\section*{The high-field assumption in the nuclear-programmed gradient of two donors}

\subsection*{Model and conventions}

I consider two $^{31}$P donors, each with an electron spin $\mathbf S_i$ and a nuclear spin $\mathbf I_i$, all four of spin $1/2$, in a static field $B$ along $z$. I take the spin operators dimensionless and divide every energy by $h$, so that couplings are frequencies and the propagator is $\exp(-2\pi iHt)$. My premises are equal electron $g$-factors, equal nuclear Zeeman frequencies, fixed isotropic contact couplings $A_1>A_2>0$, an isotropic exchange $J>0$ that is constant during a pulse and zero outside it, and no further interaction:
\begin{equation}
H=\nu_e(S_{1z}+S_{2z})-\nu_n(I_{1z}+I_{2z})+\sum_{i=1}^{2}A_i\,\mathbf S_i\cdot\mathbf I_i+J\,\mathbf S_1\cdot\mathbf S_2 .
\label{eq:H}
\end{equation}
Here $\nu_e=g\mu_BB/h$, and $\nu_n>0$ is also proportional to $B$. I abbreviate
\begin{equation}
\bar A=\frac{A_1+A_2}{2},\qquad \Delta A=A_1-A_2,\qquad Z=\nu_e+\nu_n .
\end{equation}
Single arrows denote electron states, and double arrows denote nuclear states with projections $m_i=\pm1/2$. The assumption I examine is the high-field limit, $Z\to\infty$ at fixed $A_i$ and $J$.

\subsection*{Where the assumption enters}

I split the Hamiltonian as $H=H_0+V$, with
\begin{equation}
V=\sum_{i=1}^{2}\frac{A_i}{2}\,(S_{i+}I_{i-}+S_{i-}I_{i+}),
\end{equation}
so that $H_0$ retains the part $A_iS_{iz}I_{iz}$ of each contact coupling. The operator $V$ flips an electron and its nucleus in opposite directions, which changes the Zeeman energy by $\pm Z$. The high-field assumption is the step $H\to H_0$. It has two effects: $m_1$ and $m_2$ become constants of motion, and electron $i$ acquires the local frequency $f_i=\nu_e+A_im_i$.

For fixed nuclei I leave out the constant $-\nu_n(m_1+m_2)$. The states $\uparrow\uparrow$ and $\downarrow\downarrow$ are then eigenstates with energies $J/4\pm(f_1+f_2)/2$, and the pair $\uparrow\downarrow$, $\downarrow\uparrow$ forms the block
\begin{equation}
H_b=-\frac J4+\frac12\begin{pmatrix}\delta&J\\ J&-\delta\end{pmatrix},\qquad \delta=f_1-f_2 .
\label{eq:block}
\end{equation}
The electron Zeeman difference, or gradient, takes the high-field value
\begin{equation}
\delta_0=A_1m_1-A_2m_2,\qquad
|\delta_0|=\begin{cases}\Delta A/2,&\text{parallel nuclei},\\ \bar A,&\text{antiparallel nuclei}.\end{cases}
\label{eq:delta0}
\end{equation}
Exponentiating the block gives the probability of the transfer $\uparrow\downarrow\;\to\;\downarrow\uparrow$,
\begin{equation}
p(t)=P\sin^2(\pi\Omega t),\qquad \Omega=\sqrt{J^2+\delta^2},\qquad P=\frac{J^2}{\Omega^2}.
\label{eq:transfer}
\end{equation}
I write $\Omega_0$ and $P_0$ for the values at $\delta=\delta_0$.

For $|\delta|\ll J$, a pulse of length $1/(2\Omega)$ exchanges the two states with probability close to one, which is the SWAP-like action. For $|\delta|\gg J$, the transfer stays below $J^2/\delta^2$ at all times. At the return times $t=k/\Omega$, with integer $k$, the block propagator is $(-1)^ke^{i\pi Jt/2}$ times the unit matrix. The two-electron propagator is then diagonal, and the phases $\varphi$ of its elements combine to the conditional phase
\begin{equation}
\Phi=\varphi_{\uparrow\uparrow}+\varphi_{\downarrow\downarrow}-\varphi_{\uparrow\downarrow}-\varphi_{\downarrow\uparrow}=-2\pi Jt=-\frac{2\pi kJ}{\Omega}\pmod{2\pi}.
\label{eq:phase}
\end{equation}
This is the conditional phase that $JS_{1z}S_{2z}$ generates, hence the Ising-like action. If $\Delta A/2\ll J\ll\bar A$, the nuclei select between the two actions at the same $J$.

\subsection*{Restoring the electron--nuclear flip-flop}

I first diagonalise each donor at $J=0$. The states $\uparrow\Uparrow$ and $\downarrow\Downarrow$ are unaffected by $V$. In the basis $\uparrow\Downarrow$, $\downarrow\Uparrow$ the Hamiltonian of donor $i$ is
\begin{equation}
-\frac{A_i}{4}+\frac12\begin{pmatrix}Z&A_i\\ A_i&-Z\end{pmatrix}.
\end{equation}
Its eigenvectors are
\begin{equation}
\cos\theta_i\,|{\uparrow\Downarrow}\rangle+\sin\theta_i\,|{\downarrow\Uparrow}\rangle,\qquad
\cos\theta_i\,|{\downarrow\Uparrow}\rangle-\sin\theta_i\,|{\uparrow\Downarrow}\rangle,\qquad
\tan2\theta_i=\frac{A_i}{Z},
\label{eq:rotated}
\end{equation}
with $\theta_i\simeq A_i/(2Z)$. Compared with $H_0$, the first level rises and the second falls by
\begin{equation}
s_i=\frac{\sqrt{Z^2+A_i^2}-Z}{2}=\frac{A_i^2}{4Z}+O(Z^{-3}).
\label{eq:shift}
\end{equation}
The operator $S_{iz}-I_{iz}$ equals $+1$ on $\uparrow\Downarrow$, $-1$ on $\downarrow\Uparrow$ and zero on the other two states. In the rotated basis the whole effect of $V$ on one donor is therefore the term $s_i(S_{iz}-I_{iz})$. From here on the arrows label the rotated states, which are stationary between pulses, and I define the qubits by them.

The rotation of both donors is
\begin{equation}
U=e^{K},\qquad K=\sum_{i=1}^{2}\theta_i\,(S_{i-}I_{i+}-S_{i+}I_{i-}).
\end{equation}
It also acts on the exchange operator $X=\mathbf S_1\cdot\mathbf S_2$. Defining $W$ by $U^\dagger XU=X+[X,K]+W$, I obtain, at any field,
\begin{equation}
U^\dagger HU=H_0+\sum_{i=1}^{2}s_i(S_{iz}-I_{iz})+J[X,K]+JW .
\label{eq:transformed}
\end{equation}

I now order the last two terms in $1/Z$, for $Z\gg A_i,J$. The operator $X$ conserves the total electron projection and the total nuclear projection, while $K$ changes them by $\pm1$ and $\mp1$. The matrix elements of $J[X,K]$, of order $J\theta_i$, thus connect states separated by about $Z$. They shift the levels in second-order perturbation theory, by an amount of order $J^2\theta_i^2/Z\propto Z^{-3}$.

For $W$ I use Taylor's theorem and the fact that a unitary transformation preserves the operator norm. Since $\|K\|=\theta_1+\theta_2$ and $X+1/4$ has eigenvalues $\pm1/2$,
\begin{equation}
\|W\|\le\tfrac12\,\big\|[[X,K],K]\big\|\le2\,\|K\|^2\,\|X+\tfrac14\|=(\theta_1+\theta_2)^2 .
\label{eq:bound}
\end{equation}
So $JW$ is of order $Z^{-2}$, and through order $1/Z$ the effective Hamiltonian is
\begin{equation}
H_1=H_0+\sum_{i=1}^{2}\frac{A_i^2}{4Z}\,(S_{iz}-I_{iz}).
\label{eq:H1}
\end{equation}

\subsection*{The first correction}

Of the two effects of the assumption, the first survives at this order: $H_1$ commutes with $I_{1z}$ and $I_{2z}$, and the new nuclear terms are constants within each configuration. The second is modified, because the local frequency becomes
\begin{equation}
f_i=\nu_e+A_im_i+\frac{A_i^2}{4Z}.
\end{equation}
The added shift is upward for both orientations of the nucleus. Its mean over the donors, $\bar s=(A_1^2+A_2^2)/(8Z)$, multiplies $S_{1z}+S_{2z}$, which commutes with $H_1$. It produces a common rotation of the electrons about $z$ and drops out of $p(t)$ and $\Phi$. The difference of the shifts enters the block:
\begin{equation}
\delta=\delta_0+d,\qquad d=\frac{A_1^2-A_2^2}{4Z}=\frac{\bar A\,\Delta A}{2Z}.
\label{eq:d}
\end{equation}
This is the first correction to Eq.~\eqref{eq:delta0}. It falls as $1/B$, is independent of $J$ and of the nuclear configuration, and vanishes as $\Delta A\to0$.

Reversing both nuclei changes the sign of $\delta_0$ and leaves $d$ unchanged. Each of the two magnitudes in Eq.~\eqref{eq:delta0} therefore splits in two:
\begin{equation}
|\delta|=\begin{cases}
\dfrac{\Delta A}{2}\left(1\pm\dfrac{\bar A}{Z}\right),&\Uparrow\Uparrow\ (+),\quad\Downarrow\Downarrow\ (-),\\[2ex]
\bar A\left(1\pm\dfrac{\Delta A}{2Z}\right),&\Uparrow\Downarrow\ (+),\quad\Downarrow\Uparrow\ (-).
\end{cases}
\label{eq:split}
\end{equation}
Differentiating Eq.~\eqref{eq:transfer} with respect to $\delta$ gives the first-order changes of the oscillation frequency and of the maximum transfer,
\begin{equation}
\Omega^{(1)}=\frac{\delta_0\,d}{\Omega_0},\qquad P^{(1)}=-\frac{2J^2\delta_0\,d}{\Omega_0^4}.
\label{eq:first}
\end{equation}
If I keep the SWAP pulse at its uncorrected length $1/(2\Omega_0)$, the sine in $p(t)$ sits at its maximum and is stationary, so the first-order change of the transfer is $P^{(1)}$. For the Ising-like action, the relation $\Phi=-2\pi Jt$ is unchanged, but the return times move. The phase at the $k$th return changes by the fraction $-\Omega^{(1)}/\Omega_0$.

\subsection*{Size of the correction}

I take $\bar A=117$~MHz and $J=10$~MHz as given. The remaining inputs are assumed parameters of the model: $\Delta A=2$~MHz, $B=1$~T, $g=2$ and $\nu_n/B=17$~MHz/T. All numbers below are results for this model.

These inputs give $Z=28.01$~GHz. The mean shift is $\bar s=122$~kHz, and the correction to the gradient is
\begin{equation}
d=4.18\ \mathrm{kHz}.
\end{equation}
Relative to $|\delta_0|$, this is $0.418$\% for parallel nuclei and $35.7$ parts per million (ppm) for antiparallel nuclei. Since $Z\propto B$, the parallel figure reaches $1$\% when the field is lowered to $0.418$~T. In the table, $P^{(1)}$ is an absolute change of probability.

\begin{center}
\begin{tabular}{lrrrr}
\hline
Nuclei & $\delta_0$ (MHz) & $\Omega_0$ (MHz) & $P_0$ (\%) & $P^{(1)}$ (ppm)\\
\hline
$\Uparrow\Uparrow$ & $1.00$ & $10.05$ & $99.010$ & $-81.9$\\
$\Downarrow\Downarrow$ & $-1.00$ & $10.05$ & $99.010$ & $81.9$\\
$\Uparrow\Downarrow$ & $117.00$ & $117.43$ & $0.725$ & $-0.514$\\
$\Downarrow\Uparrow$ & $-117.00$ & $117.43$ & $0.725$ & $0.514$\\
\hline
\end{tabular}
\end{center}

With parallel nuclei the SWAP pulse lasts $49.8$~ns, and the mean shift adds a common rotation of $0.0382$~rad. The transfer already falls short of one by $0.990$\% in the high-field limit. The correction enlarges this shortfall for $\Uparrow\Uparrow$ and reduces it for $\Downarrow\Downarrow$, in each case by $0.83$\% of its value.

With antiparallel nuclei, the return at which $2\pi Jt$ comes closest to $\pi$ is $k=6$. It occurs at $51.1$~ns, where $2\pi Jt=1.022\,\pi$. The correction lowers this phase for $\Uparrow\Downarrow$ and raises it for $\Downarrow\Uparrow$, by $35.4$~ppm of its value.

\subsection*{Checking the remainder}

The bound \eqref{eq:bound} gives $J\|W\|\le174$~Hz, to be compared with $|\Omega^{(1)}|=416$~Hz for parallel nuclei. To sharpen this comparison I evaluate $JW$ within each block.

By Eq.~\eqref{eq:rotated}, the element of $S_{i+}$ between rotated states with the same nuclear label is $\cos\theta_i$. The off-diagonal $J$ in Eq.~\eqref{eq:block} thus becomes $J\cos\theta_1\cos\theta_2$, a reduction by $J(\theta_1^2+\theta_2^2)/2$ at order $Z^{-2}$. The expectation value of $S_{iz}$ is $\pm1/2$ in the two unmixed states and $\pm\tfrac12\cos2\theta_i$ in the two mixed ones. The diagonal elements of $JS_{1z}S_{2z}$ therefore lower $|\delta|$ by $J(\theta_1^2\mp\theta_2^2)/2$, with the upper sign for parallel and the lower sign for antiparallel nuclei. Adding the term quadratic in $d$, I find the second-order change within a block,
\begin{equation}
\Omega^{(2)}=\frac{J^2d^2}{2\Omega_0^3}-\frac{J}{2\Omega_0}\Big[J(\theta_1^2+\theta_2^2)+|\delta_0|\,(\theta_1^2\mp\theta_2^2)\Big].
\label{eq:second}
\end{equation}
It is even under reversal of both nuclei, whereas $\Omega^{(1)}$ is odd.

As an independent check I diagonalise the $16\times16$ matrix of Eq.~\eqref{eq:H} numerically. I assign its eight middle levels to nuclear configurations by their order in $H_1$ and call the splitting of each pair $\Omega_{\rm num}$.

\begin{center}
\begin{tabular}{lrrr}
\hline
Nuclei & $\Omega^{(1)}$ (Hz) & $\Omega^{(2)}$ (Hz) & $\Omega_{\rm num}-\Omega_0$ (Hz)\\
\hline
$\Uparrow\Uparrow$ & $415.6$ & $-42.6$ & $373.0$\\
$\Downarrow\Downarrow$ & $-415.6$ & $-42.6$ & $-458.3$\\
$\Uparrow\Downarrow$ & $4162.0$ & $-47.2$ & $4114.8$\\
$\Downarrow\Uparrow$ & $-4162.0$ & $-47.2$ & $-4209.2$\\
\hline
\end{tabular}
\end{center}

The sum $\Omega^{(1)}+\Omega^{(2)}$ reproduces the last column to better than 1~Hz in every row. In magnitude the second-order term is $10$\% of the first-order term for parallel nuclei and $1.1$\% for antiparallel nuclei.

This ordering depends on the assumed mismatch. For parallel nuclei and $\Delta A\ll J\ll\bar A$, the two terms reduce to $|\Omega^{(1)}|\simeq\bar A\,\Delta A^2/(4ZJ)$ and $\Omega^{(2)}\simeq-J\bar A^2/(4Z^2)$. Their magnitudes are equal at
\begin{equation}
\Delta A\simeq J\sqrt{\bar A/Z}=0.65\ \mathrm{MHz}.
\end{equation}
Below this mismatch, the reduction of the off-diagonal exchange changes the SWAP frequency more than $d$ does.

To show how the two orders exchange roles, I plot the magnitudes of $\Omega^{(1)}$ from Eq.~\eqref{eq:first} and $\Omega^{(2)}$ from Eq.~\eqref{eq:second} against $\Delta A$ for parallel nuclei, at fixed $\bar A=117$~MHz, $J=10$~MHz and $B=1$~T. The first-order term grows nearly as $\Delta A^2$, while the second-order term stays close to 44~Hz at small mismatch. The curves cross near 0.65~MHz, so the assumed $\Delta A=2$~MHz lies on the side where the correction $d$ to the gradient dominates.

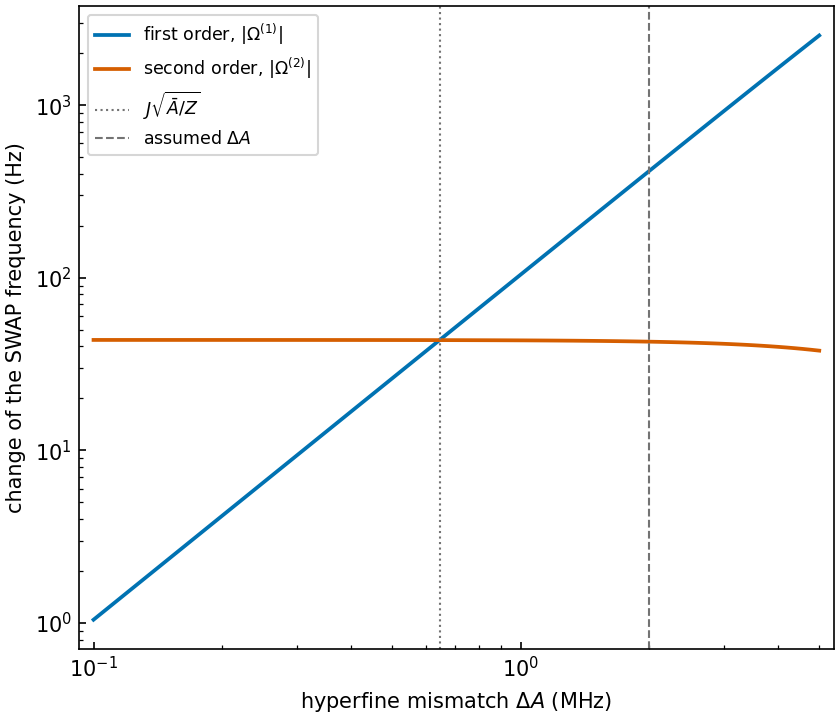

I check the transfer with the numerical eigenvectors. If $x$ and $y$ are the components of one of them on the rotated states $\uparrow\downarrow$ and $\downarrow\uparrow$, the block form gives $P=4|x|^2|y|^2/(|x|^2+|y|^2)^2$. This yields $P-P_0=-82.1$~ppm for $\Uparrow\Uparrow$ and $81.7$~ppm for $\Downarrow\Downarrow$, both within 1\% of Eq.~\eqref{eq:first}.

The term $JW$ also connects different blocks. The element of $S_{iz}$ between the two mixed states of a donor is $-\tfrac12\sin2\theta_i$. The exchange therefore couples $\downarrow\uparrow\Uparrow\Downarrow$ to $\uparrow\downarrow\Downarrow\Uparrow$ with the strength
\begin{equation}
\frac J4\sin2\theta_1\sin2\theta_2=43.6\ \mathrm{Hz},
\end{equation}
so the conservation of the individual nuclear labels is lost at order $Z^{-2}$. Two propagators whose Hamiltonians differ by $JW$ differ in norm by at most $2\pi tJ\|W\|$. Added to $H_1$, this term can thus move an amplitude of at most $56$~ppm out of the chosen nuclear configuration during the $51.1$~ns pulse.

Under the premises of Eq.~\eqref{eq:H}, the corrected gradient \eqref{eq:split} governs the gate for $Z\gg A_i,J$ and for pulses with $2\pi tJ(\theta_1+\theta_2)^2\ll1$. In the model setting it gives $|\delta|/J=0.1004$ and $0.0996$ for the two parallel configurations, which remain SWAP-like, and $11.7004$ and $11.6996$ for the two antiparallel configurations, which remain Ising-like.